# Exciton binding and carrier mass in a strongly polarisable sheet

## Problem

A suspended hexagonal boron nitride monolayer is modelled as a thin polarisable sheet with vacuum on both sides. The electron and hole have isotropic parabolic bands and interact through the screened Coulomb attraction; exchange is left out of the model.

**Data**

- Assumed screening length: $r_0$ = 0.7 nm
- Assumed reduced mass: $\mu$ = 0.5 $m_e$, with 0.25 $m_e$ and 1.0 $m_e$ as assumed comparison values
- Bohr radius: $a_0=4\pi\varepsilon_0\hbar^2/(m_e e^2)$ = 0.05292 nm
- Hartree energy: $E_h=e^2/(4\pi\varepsilon_0 a_0)$ = 27.21 eV

**Conventions.** The binding energy $E_b$ is positive and is measured from the energy of a free electron and hole at rest. The sheet polarisability $\alpha$ is defined by $\mathbf P=\alpha\mathbf E$, with $\mathbf P$ the dipole moment per area and $\mathbf E$ the total in-plane field. The screening length is $r_0=\alpha/(2\varepsilon_0)$.

**Tasks**

1. Derive the dielectric function $\epsilon(q)$ of the sheet.
2. Find the ground state of the exciton for a constant screening factor $\bar\epsilon$.
3. Let $\bar\epsilon$ be the mean of $\epsilon(q)$ over the disc $q\le 1/a$, where $a$ is the decay length of the ground-state wave function. Derive $E_b$ and evaluate it.
4. Find the heavy-mass limit and the exponent $\mathrm d\ln E_b/\mathrm d\ln\mu$. Compare the three masses.
5. Restore the full $\epsilon(q)$ and use the trial function $e^{-r/a}$ to obtain a lower bound on the binding energy. Find how this bound depends on mass.

## Solution

### 1. Screening by the sheet

A charge density $\sigma$ of wavevector $q$ in a plane in vacuum produces the in-plane potential $\sigma/(2\varepsilon_0 q)$. The potential $\phi$ polarises the sheet and induces the charge density

$$\sigma_{\rm ind}=-\nabla\cdot\mathbf P=\alpha\nabla^2\phi=-\alpha q^2\phi .$$

With an external density $\sigma_{\rm ext}$, the total potential obeys

$$\phi=\frac{\sigma_{\rm ext}-\alpha q^2\phi}{2\varepsilon_0 q}
\quad\Rightarrow\quad
\phi=\frac{\sigma_{\rm ext}}{2\varepsilon_0 q\,(1+r_0q)} .$$

Hence

$$\epsilon(q)=1+r_0q .$$

### 2. Exciton with constant screening

The relative motion has the Hamiltonian

$$H=-\frac{\hbar^2}{2\mu}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\bar\epsilon\,r}.$$

For $\psi\propto e^{-r/a}$ in two dimensions,

$$\nabla^2\psi=\left(\frac1{a^2}-\frac1{ar}\right)\psi .$$

The terms in $1/r$ cancel if $\hbar^2/(2\mu a)=e^2/(4\pi\varepsilon_0\bar\epsilon)$. This gives

$$a=\frac{\bar\epsilon\,a_0}{2}\,\frac{m_e}{\mu},\qquad
E_b=\frac{\hbar^2}{2\mu a^2}=\frac{2E_h}{\bar\epsilon^{\,2}}\,\frac{\mu}{m_e}.$$

The function has no node, so it is the ground state.

### 3. Self-consistent screening and binding

The mean over the disc of area $\pi/a^2$ is

$$\bar\epsilon=\frac{a^2}{\pi}\int_0^{1/a}(1+r_0q)\,2\pi q\,\mathrm dq
=1+\frac{2r_0}{3a}.$$

Define the dimensionless number

$$x=\frac{\mu}{m_e}\frac{r_0}{a_0}.$$

Inserting $a$ from part 2 gives $\bar\epsilon=1+4x/(3\bar\epsilon)$, or $\bar\epsilon^{\,2}-\bar\epsilon-4x/3=0$. The positive root is

$$\bar\epsilon=\frac{1+s}{2},\qquad s=\sqrt{1+\frac{16x}{3}} .$$

Therefore

$$\boxed{E_b=\frac{8E_h\,(\mu/m_e)}{\left[1+\sqrt{1+\frac{16}{3}\frac{\mu}{m_e}\frac{r_0}{a_0}}\right]^2}}$$

For $\mu$ = 0.5 $m_e$:

- $x$ = 0.5 × (0.7 nm)/(0.05292 nm) = 6.61
- $s$ = 6.02
- $\bar\epsilon$ = 3.51
- $a$ = 3.51 × (0.05292 nm)/(2 × 0.5) = 0.186 nm
- $E_b$ = 2 × 0.5 × (27.21 eV)/(3.51)² = **2.21 eV**

### 4. Dependence on mass

Since $16x/3=s^2-1$, the result can be written as

$$E_b=E_\infty\,\frac{s-1}{s+1},\qquad
E_\infty=\frac{3}{2}\frac{a_0}{r_0}E_h=\frac{3e^2}{8\pi\varepsilon_0r_0}.$$

At fixed $r_0$, $s$ grows without bound as $\mu\to\infty$, and $E_b$ tends to $E_\infty$ from below. The mass has dropped out of this limit. For the sheet considered here,

$E_\infty$ = 1.5 × (0.05292 nm)/(0.7 nm) × 27.21 eV = **3.09 eV**.

To find the exponent at finite mass, use $\mathrm ds/\mathrm d\ln\mu=(s^2-1)/(2s)$:

$$\frac{\mathrm d\ln E_b}{\mathrm d\ln\mu}
=\frac{2}{s^2-1}\,\frac{s^2-1}{2s}=\frac1s .$$

Without sheet polarisation, $r_0=0$ gives $s=1$ and $E_b\propto\mu$. A large $\mu r_0$ makes the exponent small: a heavier pair has a smaller orbit, which samples larger $q$ and is screened more strongly.

| $\mu/m_e$ | $s$ | $\bar\epsilon$ | $a$ (nm) | $E_b$ (eV) | exponent $1/s$ |
|---:|---:|---:|---:|---:|---:|
| 0.25 | 4.32 | 2.66 | 0.281 | 1.92 | 0.232 |
| 0.5 | 6.02 | 3.51 | 0.186 | 2.21 | 0.166 |
| 1.0 | 8.46 | 4.73 | 0.125 | 2.43 | 0.118 |

Doubling the mass from 0.5 $m_e$ to 1.0 $m_e$ raises the binding energy by 10.3 %. At 0.5 $m_e$ the binding energy is 71.5 % of $E_\infty$.

### 5. Bound with the full dielectric function

The normalised trial density is $|\psi|^2=2e^{-2r/a}/(\pi a^2)$. Its Fourier transform is $(1+q^2a^2/4)^{-3/2}$, and its kinetic energy is $\hbar^2/(2\mu a^2)$. The potential energy is

$$\langle V\rangle=-\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty
\frac{\mathrm dq}{(1+r_0q)\,(1+q^2a^2/4)^{3/2}} .$$

Set $t=qa/2$, $b=a/(2r_0)$ and $E_0=e^2/(4\pi\varepsilon_0r_0)$. Then the negative of the trial energy is

$$B(b)=E_0\left[J(b)-\frac1{8xb^2}\right],\qquad
J(b)=\int_0^\infty\frac{\mathrm dt}{(t+b)(1+t^2)^{3/2}} .$$

The integral follows from the decomposition

$$\frac1{(t+b)(1+t^2)}=\frac1{1+b^2}\left[\frac1{t+b}+\frac{b-t}{1+t^2}\right].$$

After division by $\sqrt{1+t^2}$, the first term in the bracket has the antiderivative $-(1+b^2)^{-1/2}\,\mathrm{arsinh}[(1-bt)/(t+b)]$. The second integrates to $b-1$. Thus

$$J(b)=\frac{b-1}{1+b^2}+\frac{\mathrm{arsinh}\,b+\mathrm{arsinh}(1/b)}{(1+b^2)^{3/2}} .$$

By the variational principle, the true binding energy in this potential is at least the maximum of $B(b)$. For $\mu$ = 0.5 $m_e$:

- $E_0$ = 2.06 eV
- The maximum lies at $b$ = 0.226, so $a=2r_0b$ = 0.316 nm
- $E_b\ge$ **2.34 eV**

This bound lies above the 2.21 eV of the averaged model.

At the maximum, the derivative with respect to $b$ vanishes. The mass then enters the first derivative through the kinetic term alone:

$$\frac{\mathrm d\ln B_{\max}}{\mathrm d\ln\mu}
=\frac{1/(8xb^2)}{J(b)-1/(8xb^2)} .$$

Its value is 0.326, compared with 0.166 in the averaged model. The trial binding energy therefore depends more strongly on mass at this point, though less strongly than the unscreened law $E_b\propto\mu$.

For large $x$ the optimum moves to small $b$, where $J(b)\to\ln(2/b)-1$. Maximising this form gives $b=1/(2\sqrt x)$ and

$$B_{\max}\simeq E_0\left[\ln(4\sqrt x)-\frac32\right].$$

At fixed $r_0$ this bound grows logarithmically with mass, so the binding energy in the full potential has no finite heavy-mass limit. The saturation at $E_\infty$ belongs to the model with the disc-averaged screening factor. The exponent of the trial binding energy nevertheless tends to zero, as $\tfrac12/[\ln(4\sqrt x)-\tfrac32]$.

The binding energy $E_b$ is plotted against the reduced mass at fixed $r_0$ = 0.7 nm, for the averaged model and as the lower bound for the full $\epsilon(q)$. The averaged model flattens below $E_\infty$, whereas the bound starts lower, overtakes it and rises past $E_\infty$.

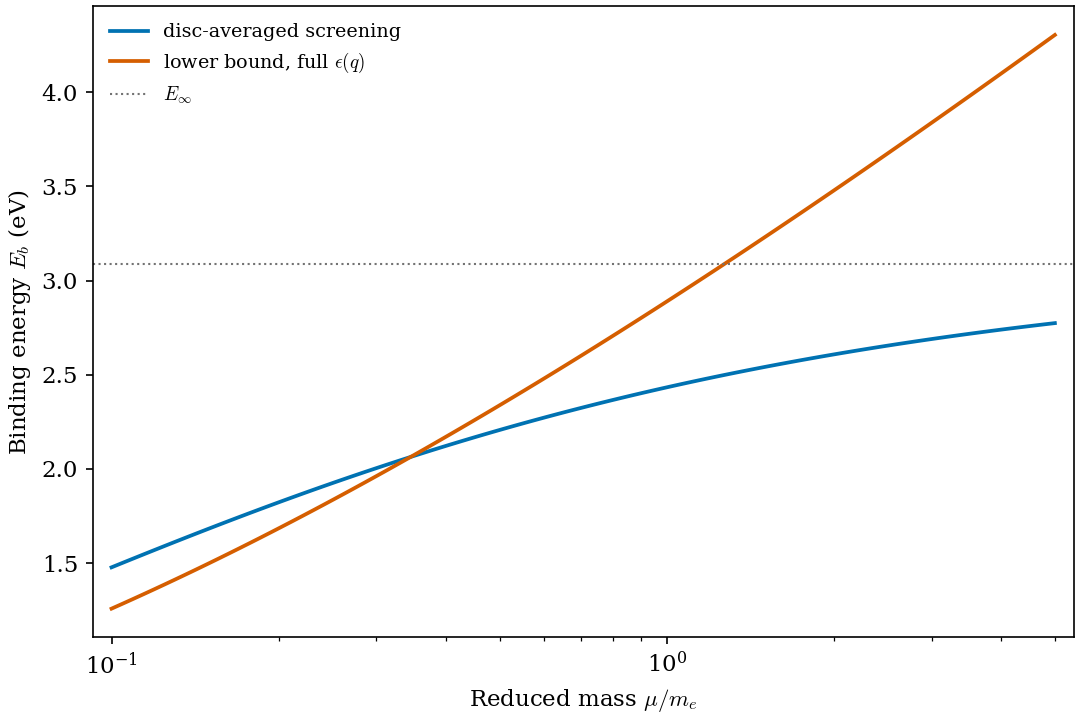

## Answers

- Averaged screening at $\mu$ = 0.5 $m_e$: $E_b$ = 2.21 eV, with mass exponent 0.166.
- Heavy-mass limit of the averaged model: $E_\infty$ = 3.09 eV.
- Full $\epsilon(q)$ at $\mu$ = 0.5 $m_e$: $E_b\ge$ 2.34 eV, with mass exponent 0.326 for the trial value.